# How wide is the band of a coupled-ring waveguide, and how slow is the light in it?

## Question

Take an infinite straight chain of identical lossless ring resonators. Each ring has circumference $L$, neighbouring centres are a distance $P$ apart, and neighbours exchange light with a field coupling coefficient $s$. How do I get from the individual couplers to the dispersion relation

$$\sin(\beta L/2)=\pm s\cos(KP),$$

where $\beta$ is the propagation constant of the ring waveguide and $K$ is the Bloch wavenumber of the chain? What does the $\pm$ mean? And since adjacent rings circulate in opposite senses, why does $P$ appear rather than $2P$?

I would also like to know what fraction of the free spectral range is transmitted and how fast a pulse moves, say for silicon nitride rings with 1 percent power coupling.

## Answer

Each band fills the fraction $(2/\pi)\arcsin s$ of the free spectral range, and a pulse at the band centre moves at $2sPv_g/L$, where $v_g$ is the group velocity of the ring waveguide. Both results follow from the $2\times2$ matrix that carries the field from one ring to the next.

### 1. Premises and conventions

**Waveguide.** Each ring guides one mode of one polarisation in each direction. The guide is linear and has neither loss nor backscattering. Fields vary in time as $e^{-i\omega t}$, so a wave gains the factor $e^{i\beta z}$ over a path of length $z$. Amplitudes are normalised so that their squared modulus is the power carried.

**Dispersion.** Over the frequencies considered, $\beta$ is a linear function of $\omega$:

$$\frac{d\beta}{d\omega}=\frac1{v_g}=\frac{n_g}{c},$$

with a constant, positive group index $n_g$.

**Geometry.** A ring couples to its two nearest neighbours and to no other ring. Its two couplers are treated as points. They lie diametrically opposite each other and cut the ring into two arcs of length $L/2$. The phase gained along one arc is

$$\theta=\frac{\beta L}{2}.$$

**Couplers.** Each coupler is lossless, reflectionless, symmetric between its two guides and independent of frequency. The amplitude for staying in the same ring is taken to be a real positive number $r$. If the amplitude for crossing is $\kappa$, conservation of power requires the coupler matrix to be unitary, which means $r^2+|\kappa|^2=1$ and $r(\kappa+\kappa^*)=0$. The second condition makes $\kappa$ imaginary. I choose $\kappa=is$, so that

$$\begin{pmatrix}\text{out}_1\\ \text{out}_2\end{pmatrix}=\begin{pmatrix}r&is\\ is&r\end{pmatrix}\begin{pmatrix}\text{in}_1\\ \text{in}_2\end{pmatrix},\qquad r^2+s^2=1, \tag{1}$$

with $0<s<1$. The power coupling is $s^2$. No expansion in $s$ is needed for the band or the speed.

### 2. Labelling the fields, and why the period is P

At a coupler, light that crosses keeps its local direction of travel. A clockwise wave in one ring therefore feeds an anticlockwise wave in the next. With no reflections, the fields split into two independent families: one runs clockwise in the even rings and anticlockwise in the odd rings, and the other has all senses reversed.

Within one family, each ring has a *forward arc*, which carries light from its left coupler to its right coupler, and a *backward arc*, which carries light from right to left. In a clockwise ring the forward arc is the upper half, and in an anticlockwise ring it is the lower half. For ring $n$ define

- $a_n$, the amplitude leaving the left coupler on the forward arc;
- $b_n$, the amplitude arriving at the left coupler on the backward arc.

These labels make no reference to the sense of circulation, so the equations will be the same for every $n$. Geometrically, a shift by $P$ followed by a reflection in the line of centres maps each family onto itself, and the step $n\to n+1$ is this combined operation. That is why the period in the dispersion relation is $P$. The two families obey the same equations and have the same bands, so it is enough to treat one.

### 3. The transfer matrix

Consider the coupler between rings $n$ and $n+1$. Its input from ring $n$ is $a_ne^{i\theta}$, the forward wave after one arc. Its input from ring $n+1$ is $b_{n+1}$.

Its output into ring $n+1$ is $a_{n+1}$. Its output into ring $n$ becomes $b_n$ after travelling the backward arc, so at the coupler it equals $b_ne^{-i\theta}$. Equation (1) then reads

$$b_ne^{-i\theta}=r\,a_ne^{i\theta}+is\,b_{n+1}, \tag{2}$$

$$a_{n+1}=is\,a_ne^{i\theta}+r\,b_{n+1}. \tag{3}$$

Since $s\neq0$, equation (2) can be solved for $b_{n+1}$:

$$b_{n+1}=\frac{i}{s}\left(r\,e^{i\theta}a_n-e^{-i\theta}b_n\right).$$

Insert this in (3) and use $s^2+r^2=1$:

$$a_{n+1}=\frac{i}{s}\left[(s^2+r^2)e^{i\theta}a_n-r\,e^{-i\theta}b_n\right]=\frac{i}{s}\left(e^{i\theta}a_n-r\,e^{-i\theta}b_n\right).$$

Together these give

$$\begin{pmatrix}a_{n+1}\\ b_{n+1}\end{pmatrix}=M\begin{pmatrix}a_n\\ b_n\end{pmatrix},\qquad M=\frac{i}{s}\begin{pmatrix}e^{i\theta}&-r\,e^{-i\theta}\\ r\,e^{i\theta}&-e^{-i\theta}\end{pmatrix}. \tag{4}$$

The determinant and trace are

$$\det M=-\frac{r^2-1}{s^2}=1,\qquad \operatorname{tr}M=\frac{i}{s}\left(e^{i\theta}-e^{-i\theta}\right)=-\frac{2\sin\theta}{s}. \tag{5}$$

### 4. Bloch waves and the meaning of the sign

A Bloch wave is a solution that is multiplied by the same factor $e^{iKP}$ at each step, so it is an eigenvector of $M$. Because $\det M=1$, the two eigenvalues are reciprocals and can be written $e^{\pm iKP}$. Their sum is the trace, so $2\cos(KP)=-2\sin\theta/s$, or

$$\boxed{\;\sin\frac{\beta L}{2}=-s\cos(KP)\;} \tag{6}$$

The minus sign belongs to the phase convention of (1). Redefine the amplitudes by $a_n\to(-1)^na_n$ and $b_n\to(-1)^nb_n$, which shifts the phase reference of every second ring by $\pi$ and changes no power. In (2) and (3) this replaces $is$ by $-is$, the other choice that unitarity allows. The matrix $M$ becomes $-M$, the wavenumber $K$ shifts by $\pi/P$, and (6) turns into $\sin(\beta L/2)=+s\cos(KP)$.

The two signs in your formula thus describe the same waves with different origins for $K$, and they are not to be counted as separate branches. I keep the sign in (6) and take $-\pi<KP\le\pi$.

### 5. Bands and gaps

A Bloch wave stays bounded in both directions along the chain when $K$ is real. By (6), this happens if and only if

$$|\sin\theta|\le s. \tag{7}$$

An isolated ring resonates when its round-trip phase is $\beta L=2\pi m$ with integer $m$, that is, at $\theta=m\pi$. Call the corresponding angular frequency $\omega_m$. Since $\beta$ is linear in $\omega$,

$$\theta=m\pi+\delta,\qquad \delta=\frac{(\omega-\omega_m)L}{2v_g}.$$

Successive resonances are $\pi$ apart in $\theta$, so the free spectral range, in ordinary frequency $f=\omega/2\pi$, is

$$f_{\rm FSR}=\frac{v_g}{L}.$$

Take $m$ to be the nearest resonance, so that $|\delta|\le\pi/2$. With $\sin\theta=(-1)^m\sin\delta$, equation (6) becomes $\sin\delta=-(-1)^ms\cos(KP)$. Solving for the frequency gives one band around each resonance:

$$\omega(K)=\omega_m-(-1)^m\,\frac{2v_g}{L}\arcsin\!\big(s\cos KP\big). \tag{8}$$

The band is symmetric about $\omega_m$, which it crosses at $KP=\pm\pi/2$. Its edges are at $KP=0$ and $KP=\pi$, where $|\delta|=\arcsin s$. The factor $(-1)^m$ shows that consecutive bands have opposite slopes at the same $K$.

A weak power coupling of 1 percent is compared with a strong one, $s^2=1/2$, in the figure, which plots (8) for an even $m$ and for the next band, with frequency measured from $f_m=\omega_m/2\pi$ in units of the free spectral range. The weakly coupled bands are nearly flat and each fills only 6.38 percent of the free spectral range, while the strongly coupled ones are steeper and fill half of it. In both cases a band is steepest where it crosses its resonance and flat at its edges.

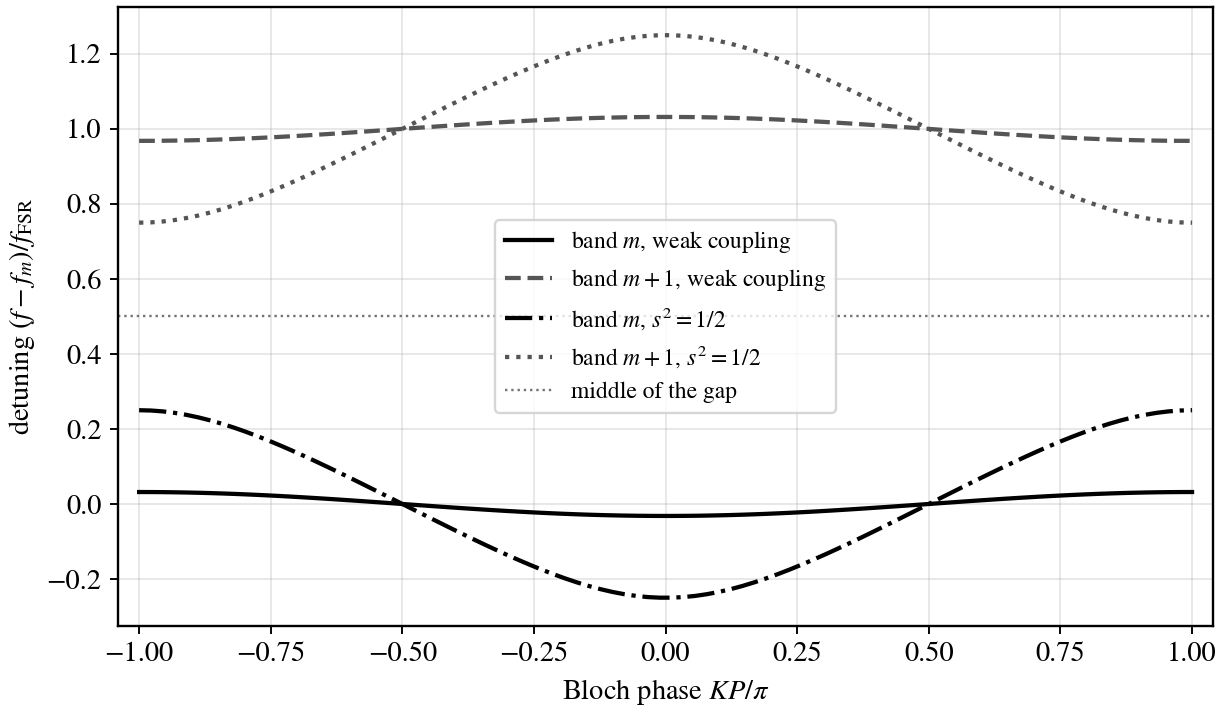

Each band spans $2\arcsin s$ in $\theta$, out of the $\pi$ that separates two resonances. As $\theta$ is linear in frequency, the full bandwidth $\Delta f$ obeys

$$\boxed{\;\frac{\Delta f}{f_{\rm FSR}}=\frac{2}{\pi}\arcsin s\;} \tag{9}$$

For $s<1$ this fraction is less than 1, so gaps separate the bands. In a gap, (7) fails and the eigenvalues of $M$ are real, with moduli $e^{\pm\gamma P}$, where $\gamma>0$ is the decay constant of the field. The trace in (5) gives

$$\cosh(\gamma P)=\frac{|\sin\theta|}{s}.$$

The decay is fastest midway between resonances, where $|\sin\theta|=1$. There the decaying solution falls from one ring to the next by the amplitude factor

$$e^{-\gamma P}=\frac1s-\sqrt{\frac1{s^2}-1}=\frac{s}{1+r}. \tag{10}$$

### 6. The speed of a pulse

A pulse whose spectrum is narrow compared with the band moves along the chain at the group velocity $v=d\omega/dK$. Differentiate (6), using $d\theta/d\omega=L/(2v_g)$:

$$\cos\theta\;\frac{L}{2v_g}\,d\omega=sP\sin(KP)\,dK.$$

Inside a band $\cos^2\theta=1-s^2\cos^2KP\ge r^2>0$, so we may divide by $\cos\theta$:

$$v=\frac{2Pv_g}{L}\,\frac{s\sin KP}{\cos\theta}. \tag{11}$$

At the band centre $|\sin KP|=1$ and $|\cos\theta|=1$. The speed there is

$$\boxed{\;v_0=\frac{2sP\,v_g}{L}\;} \tag{12}$$

This is the largest speed in the band, because

$$\frac{v^2}{v_0^2}=\frac{\sin^2KP}{1-s^2\cos^2KP}=1-\frac{r^2\cos^2KP}{1-s^2\cos^2KP}\le1.$$

To express the speed through the detuning, use $s^2\sin^2KP=s^2-\sin^2\delta$ and $|\cos\theta|=\cos\delta$ in (11):

$$|v|=\frac{2Pv_g}{L}\,\frac{\sqrt{s^2-\sin^2\delta}}{\cos\delta}. \tag{13}$$

The speed falls to zero at both band edges. It is even in $\delta$, so near the centre the delay has no term linear in the detuning.

The delay per ring at the band centre is

$$\tau_0=\frac{P}{v_0}=\frac{L}{2sv_g}=\frac{1}{2s\,f_{\rm FSR}}. \tag{14}$$

This is $1/(2s)$ round-trip times, whatever the value of $P$. Multiplying by (9) gives

$$\Delta f\,\tau_0=\frac{\arcsin s}{\pi s}, \tag{15}$$

which tends to $1/\pi$ as $s\to0$. At weak coupling, therefore, a longer delay per ring comes with a proportionally narrower band.

In the opposite limit $s\to1$, the gaps close and $v_0\to2Pv_g/L$. The light then crosses at every coupler and advances by $P$ for each arc of length $L/2$ that it travels.

### 7. Why the light is slow: power and stored energy

The speed also follows from the flow of energy. For a Bloch wave, the first row of (4) is

$$e^{iKP}a_n=\frac{i}{s}\left(e^{i\theta}a_n-r\,e^{-i\theta}b_n\right),$$

which rearranges to

$$r\,e^{-i\theta}b_n=\left(e^{i\theta}+is\,e^{iKP}\right)a_n.$$

For real $K$, the imaginary part of the bracket is $\sin\theta+s\cos KP$, which vanishes by (6). Its real part is $\cos\theta-s\sin KP$. Equation (6) also gives $r^2=\cos^2\theta-s^2\sin^2KP$. Taking the squared modulus and cancelling the common factor, we find

$$\frac{|b_n|^2}{|a_n|^2}=\frac{\cos\theta-s\sin KP}{\cos\theta+s\sin KP}. \tag{16}$$

The net power moving along the chain is $S=|a_n|^2-|b_n|^2$. In a lossless guide energy travels at the group velocity, so an arc stores its power multiplied by the transit time $L/(2v_g)$. One ring then holds the energy

$$U=\left(|a_n|^2+|b_n|^2\right)\frac{L}{2v_g}.$$

The energy velocity is the net power divided by the energy per unit length of chain. With (16),

$$v_E=\frac{S}{U/P}=\frac{2Pv_g}{L}\,\frac{|a_n|^2-|b_n|^2}{|a_n|^2+|b_n|^2}=\frac{2Pv_g}{L}\,\frac{s\sin KP}{\cos\theta},$$

which agrees with (11).

For the right-moving wave at the band centre, the ratio (16) is $(1-s)/(1+s)$, so

$$|a_n|^2=\frac{1+s}{2s}\,S,\qquad |b_n|^2=\frac{1-s}{2s}\,S. \tag{17}$$

Both arcs store energy, while the transport comes from the difference of their powers. That difference is the fraction $s$ of their sum, which is why the speed is proportional to the field coupling $s$ rather than to the power coupling $s^2$.

### 8. Numbers for a silicon nitride chain

Represent the nitride chain by a model with an assumed group index $n_g$ = 2.0, an assumed ring radius of 50 µm and an assumed period $P$ = 102 µm. One resonance is assumed to lie at a vacuum wavelength of 1550 nm. The results below are those of this model.

A power coupling of 1 percent means $s$ = 0.10. The circumference is $L$ = 314 µm, and the group velocity in the ring waveguide is $v_g$ = 1.50 × 10⁸ m/s.

| Quantity | Formula | Value |
|---|---|---|
| Free spectral range | $v_g/L$ | 477 GHz |
| Share filled by a band | $(2/\pi)\arcsin s$ | 6.38 percent |
| Full bandwidth | $\Delta f$, from (9) | 30.4 GHz |
| Band-centre speed | $2sPv_g/L$ | 9.73 × 10⁶ m/s |
| Slowing relative to the guide | $v_g/v_0$ | 15.4 |
| Group index of the chain | $c/v_0$ | 30.8 |
| Delay per ring | $\tau_0$, from (14) | 10.5 ps |
| Bandwidth times delay per ring | $\arcsin(s)/(\pi s)$ | 0.319 |

At the band centre, by (17), the forward arcs carry 5.5 times the net transmitted power and the backward arcs carry 4.5 times that power. Halfway in frequency from the centre to either edge, (13) gives a speed of 0.867 $v_0$. In the middle of a gap, (10) gives a power decay of 26.0 dB per ring.

The model chain thus passes a band 30.4 GHz wide, or 0.244 nm in wavelength around 1550 nm, and a narrow-band pulse at its centre advances at 3.25 percent of the vacuum speed of light.